\section*{Safe twist window against planar channelling}

\subsection*{1. Premises and conventions}

\textbf{Axes.} The crystal fills $z<0$. Its surface is (001), with $x\parallel[100]$, $y\parallel[010]$ and $z\parallel[001]$ along the outward normal.

\textbf{Beam.} All ions arrive in one direction, with kinetic energy $E=Mv^2/2$. The tilt $\theta$, with $0<\theta<\pi/2$, is the angle between the beam line and the surface normal. The twist $\phi$ is the azimuth of the beam's projection on the surface, counted from $[100]$. The unit vector of the ion velocity is
\begin{equation}
\mathbf b=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ -\cos\theta).
\end{equation}

\textbf{Planes.} The subject is the set of vertical planes, those that contain $[001]$. A vertical plane cuts the surface along a line, its trace, of azimuth $\phi_p$. Inclined planes and axial channels are outside the derivation, and ``safe'' below means safe against vertical planes.

\textbf{Model of the motion.}
\begin{enumerate}
\item The crystal has the diamond structure with lattice parameter $a_L$.
\item Ion and atom, with atomic numbers $Z_1$ and $Z_2$, repel each other by the screened potential
\begin{equation}
V(r)=\frac{K}{r}\,e^{-r/a},\qquad K=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},
\end{equation}
with screening length $a$.
\item Inside the crystal the atoms of each plane are replaced by a uniform sheet. The potential of an infinite stack of sheets holds up to the surface and is zero outside.
\item The motion is classical. Energy loss and scattering by single atoms are left out.
\item An ion is \emph{channelled} by a family of planes if it enters between two neighbours and its distance from both never falls below a critical distance $y_c$.
\item The energy of motion along the surface normal suffices for entry: $E\cos^2\theta$ exceeds the sheet potential at distance $y_c$.
\end{enumerate}

\subsection*{2. Angle between beam and plane}

The trace of the plane has the direction $(\cos\phi_p,\sin\phi_p,0)$. The vector
\begin{equation}
\mathbf n=(-\sin\phi_p,\ \cos\phi_p,\ 0)
\end{equation}
has unit length and is perpendicular both to the trace and to $[001]$. It is therefore the plane normal.

Let $\alpha$ be the signed angle between the beam and the plane. The beam component along $\mathbf n$ is $\sin\alpha$, so
\begin{align}
\sin\alpha=\mathbf b\cdot\mathbf n
&=\sin\theta\,(\sin\phi\cos\phi_p-\cos\phi\sin\phi_p)\nonumber\\
&=\sin\theta\,\sin(\phi-\phi_p).
\end{align}

Check by the component within the plane. Along the trace the beam has the component $\sin\theta\cos(\phi-\phi_p)$, along the vertical $-\cos\theta$. The sum of their squares is
\begin{equation}
\sin^2\theta\cos^2(\phi-\phi_p)+\cos^2\theta
=1-\sin^2\theta\sin^2(\phi-\phi_p)=\cos^2\alpha .
\end{equation}

Two consequences:
\begin{itemize}
\item $|\alpha|\le\theta$, with equality when the projection of the beam is perpendicular to the trace.
\item If the twist is counted to the source instead of along the ion velocity, $\phi$ changes by $\pi$. Then $\sin\alpha$ changes sign and $|\alpha|$ stays the same.
\end{itemize}

\subsection*{3. Potential between the planes}

Let $s$ be the coordinate along $\mathbf n$, $d$ the spacing of the planes, and $n_a$ the number of atoms per volume. For equally spaced, equally dense planes, each sheet carries $n_ad$ atoms per area.

\textbf{One sheet at $s=0$.} With $\rho$ the distance within the sheet, $r^2=\rho^2+s^2$ and $\rho\,d\rho=r\,dr$. Hence
\begin{align}
U_1(s)&=n_ad\int_0^\infty V(r)\,2\pi\rho\,d\rho
=2\pi n_ad\,K\int_{|s|}^{\infty}e^{-r/a}\,dr\nonumber\\
&=U_0\,e^{-|s|/a},\qquad U_0=2\pi n_ad\,K a .
\end{align}

\textbf{All sheets}, at $s=md$ with integer $m$. For $0\le s\le d$ the sheets on either side form a geometric series:
\begin{align}
U(s)&=U_0\,\frac{e^{-s/a}+e^{-(d-s)/a}}{1-e^{-d/a}}\nonumber\\
&=U_0\,\frac{\cosh[(d/2-s)/a]}{\sinh[d/(2a)]}.
\end{align}
The second line follows on taking the factor $e^{-d/(2a)}$ out of numerator and denominator. $U$ falls from $s=0$ to the mid-plane $s=d/2$ and rises symmetrically beyond it.

\subsection*{4. Critical angle}

\textbf{Entry.} At the surface the potential steps from zero to $U(s)$. The force of this step acts along $z$. For a vertical plane $\mathbf n$ is perpendicular to $z$, so the velocity component $v\sin\alpha$ along $\mathbf n$ is unchanged by the step.

\textbf{Inside.} $U$ depends on $s$ alone, so the motion along $\mathbf n$ has its own conserved energy. For an ion that enters at $s_0$ it is
\begin{equation}
E_\perp=\tfrac12M\dot s^2+U(s)=E\sin^2\alpha+U(s_0).
\end{equation}

\textbf{Criterion.} Take $d>2y_c$ and $y_c\le s_0\le d-y_c$.
\begin{itemize}
\item If $E_\perp\le U(y_c)$, the ion cannot pass $s=y_c$ or $s=d-y_c$, since $\dot s^2$ would be negative there. It is channelled.
\item If $E_\perp>U(y_c)$, then $\tfrac12M\dot s^2\ge E_\perp-U(y_c)>0$ throughout the interval. The speed along $\mathbf n$ has a positive lower bound, and the ion leaves the interval in finite time. It is not channelled.
\end{itemize}

The entry points differ from ion to ion. The most favourable one for channelling is the minimum of $U$, at $s_0=d/2$. Some entry point therefore leads to channelling if and only if
\begin{equation}
E\sin^2\alpha\le W,\qquad W=U(y_c)-U(d/2).
\end{equation}
Insertion of $U$ gives
\begin{equation}
W=2\pi n_ad\,K a\;\frac{\cosh[(d/2-y_c)/a]-1}{\sinh[d/(2a)]}.
\end{equation}
For $W<E$ this defines the planar critical angle $\psi_p$:
\begin{equation}
\sin\psi_p=\sqrt{W/E}.
\end{equation}
Planar channelling is avoided for every entry point if and only if $|\alpha|>\psi_p$. A family with $d<2y_c$ has no position at distance $y_c$ or more from both neighbours, and channels nothing.

\subsection*{5. Condition on the twist}

Both $|\alpha|$ and $\psi_p$ lie between 0 and $\pi/2$, where the sine increases. So $|\alpha|>\psi_p$ is equivalent to $|\sin\alpha|>\sin\psi_p$. With the result of section 2,
\begin{equation}
\boxed{\;|\sin(\phi-\phi_p)|>\frac{\sin\psi_p}{\sin\theta}\;}
\end{equation}

\textbf{Case $\psi_p\ge\theta$.} The right side is at least 1, and no twist satisfies the condition. In terms of energy this happens for $E\le W/\sin^2\theta$.

\textbf{Case $\psi_p<\theta$.} Define the blocked half-width
\begin{equation}
\delta_p=\arcsin\frac{\sin\psi_p}{\sin\theta}.
\end{equation}
A trace is a line, so $\phi_p$ and $\phi_p+\pi$ denote the same plane. Reduce $\phi-\phi_p$ by multiples of $\pi$ to the range from $-\pi/2$ to $\pi/2$. There $|\sin|$ grows with the magnitude of its argument, and the condition becomes
\begin{equation}
|\phi-\phi_p|>\delta_p .
\end{equation}

\textbf{Several planes.} A twist is safe if it satisfies the condition for every vertical plane. Let two traces $\phi_i<\phi_j$ be neighbours, with no other blocked interval between them. The window and its width are
\begin{equation}
\phi_i+\delta_i<\phi<\phi_j-\delta_j,\qquad
w=\phi_j-\phi_i-\delta_i-\delta_j .
\end{equation}
The window exists if $w>0$.

\textbf{Response to tilt and energy.} At fixed $E$ the product $\sin\delta_p\sin\theta=\sin\psi_p$ is constant. Differentiation gives
\begin{equation}
\frac{\partial\delta_p}{\partial\theta}=-\frac{\tan\delta_p}{\tan\theta},
\qquad
\frac{\partial w}{\partial\theta}=\frac{\tan\delta_i+\tan\delta_j}{\tan\theta}.
\end{equation}
At fixed $\theta$, and with $y_c$ and $a$ held fixed, $\sin\delta_p\propto E^{-1/2}$, hence
\begin{equation}
\frac{\partial\delta_p}{\partial\ln E}=-\tfrac12\tan\delta_p .
\end{equation}
A larger tilt or a higher energy widens the window.

\subsection*{6. Which vertical planes count}

Rational azimuths are dense, so a finite list of planes needs a reason. The spacing supplies it.

\textbf{Spacing.} In units of $a_L/4$ the diamond sites are the integer combinations of $(0,2,2)$, $(2,0,2)$, $(2,2,0)$, and the same set shifted by $(1,1,1)$. For a family $\{hk0\}$ with coprime $h,k$, a site $(m_1,m_2,m_3)$ has the coordinate
\begin{equation}
s=\frac{a_L}{4\sqrt{h^2+k^2}}\,(hm_1+km_2).
\end{equation}
On the first set the bracket takes the values generated by $2k$, $2h$ and $2(h+k)$. Since $h,k$ are coprime, these are all the even integers. The second set is shifted by $h+k$.
\begin{itemize}
\item $h$ and $k$ both odd: the shift is even, and the two sets share their planes. The step is $g=2$.
\item One odd, one even: the shift is odd, and the planes of the second set lie midway between those of the first. The step is $g=1$.
\end{itemize}
In both cases the planes are equally spaced and equally dense, as section 3 requires, with
\begin{equation}
d=\frac{g\,a_L}{4\sqrt{h^2+k^2}},\qquad n_a=\frac{8}{a_L^3}.
\end{equation}

\textbf{Finite list.} Channelling needs $d>2y_c$, that is
\begin{equation}
h^2+k^2<\left(\frac{g\,a_L}{8y_c}\right)^2 .
\end{equation}
A finite number of families satisfies this.

\textbf{Azimuths.} The plane with trace along $[hk0]$ has its normal along $[\bar k h0]$ and belongs to the family $\{hk0\}$. For $h\ge k\ge0$ its azimuth is $\phi_p=\arctan(k/h)$, between 0 and $\pi/4$. Exchange of $h$ and $k$ and changes of their signs leave $d$, and so $\psi_p$, unchanged. The pattern of blocked intervals is thus symmetric under $\phi\to-\phi$ and $\phi\to\pi/2-\phi$. The range $0\le\phi\le\pi/4$ contains all the information.

\subsection*{7. Illustration: As into a model of Ge (001)}

\textbf{Given.} $E=60$ keV, $\theta=7^\circ$, $Z_1=33$ for As, $Z_2=32$ for Ge.

\textbf{Assumed parameters of the model crystal.} $a_L=0.57$ nm, $a=0.01$ nm, $y_c=0.03$ nm. The angles below are results of this model.

\textbf{Families.} For $g=2$ the bound on $h^2+k^2$ is 22.6. The coprime odd pairs give 2, 10, 26 and larger sums, so $\{110\}$ and $\{310\}$ count. For $g=1$ the bound is 5.64. The pairs of mixed parity give 1, 5, 13 and larger sums, so $\{100\}$ and $\{210\}$ count.

\textbf{Angles.} The last column is $|\alpha|$ at the twist $\phi_m$ found below. All angles are in degrees.

\begin{center}
\begin{tabular}{lcccccc}
family & $d$ (nm) & $W$ (eV) & $\phi_p$ & $\psi_p$ & $\delta_p$ & $|\alpha(\phi_m)|$\\ \hline
$\{100\}$ & 0.1425 & 28.3 & 0 & 1.25 & 10.27 & 3.51\\
$\{310\}$ & 0.0901 & 11.2 & 18.43 & 0.78 & 6.44 & 1.42\\
$\{210\}$ & 0.0637 & 0.379 & 26.57 & 0.14 & 1.18 & 0.44\\
$\{110\}$ & 0.2015 & 41.3 & 45.00 & 1.50 & 12.44 & 1.79
\end{tabular}
\end{center}

The blocked intervals of $\{310\}$ and $\{210\}$ lie wholly between 0 and $\pi/4$, so their mirror images do not enter this range.

\textbf{Gaps.} Three ranges of twist remain free:
\begin{itemize}
\item between $\{100\}$ and $\{310\}$: $10.27^\circ<\phi<11.99^\circ$;
\item between $\{310\}$ and $\{210\}$: $24.88^\circ<\phi<25.38^\circ$;
\item between $\{210\}$ and $\{110\}$: $27.75^\circ<\phi<32.56^\circ$.
\end{itemize}
The third is the widest, with $w=4.81^\circ$ and midpoint $\phi_m=30.15^\circ$. At $\phi_m$ each $|\alpha|$ in the table exceeds its $\psi_p$. The width grows by 1.96 degrees per degree of tilt at this setting.

The width $w$ of each of the three gaps is plotted against the tilt $\theta$, with the energy held at $E=60$ keV and the crystal parameters as above; zero means that the gap is closed. The gap between $\{210\}$ and $\{110\}$ opens at the smallest tilt and remains the widest over the range shown. All three gaps widen with tilt once they are open.

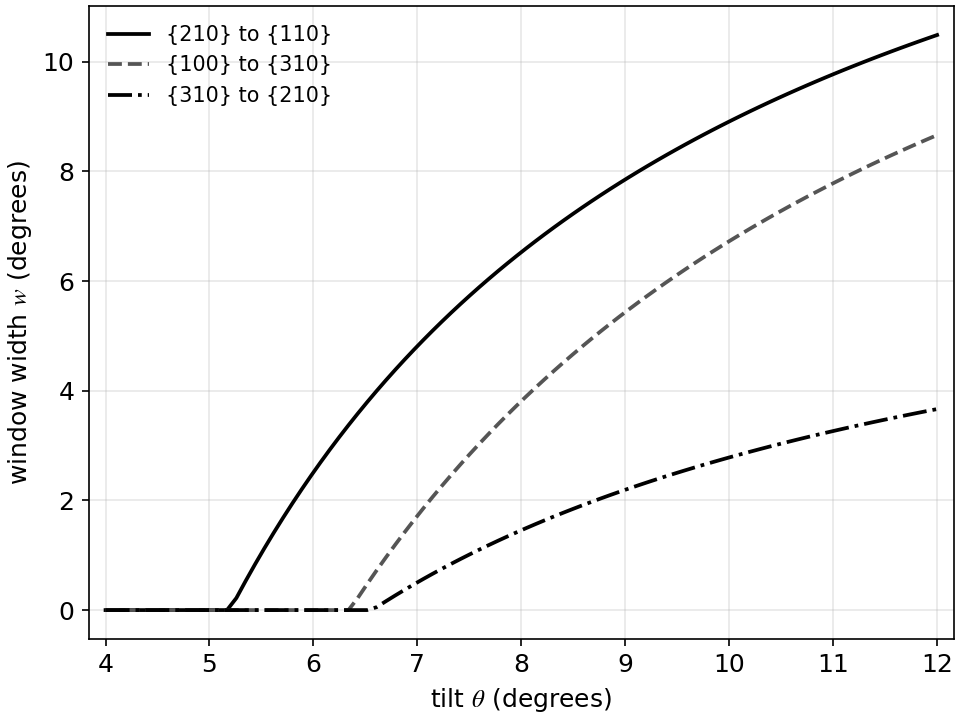

\textbf{Other reference direction.} If the twist $\phi'$ is counted from $[110]$, then $\phi=\phi'+\pi/4$. By the symmetry of section 6 the same window reads
\begin{equation}
12.44^\circ<|\phi'|<17.25^\circ .
\end{equation}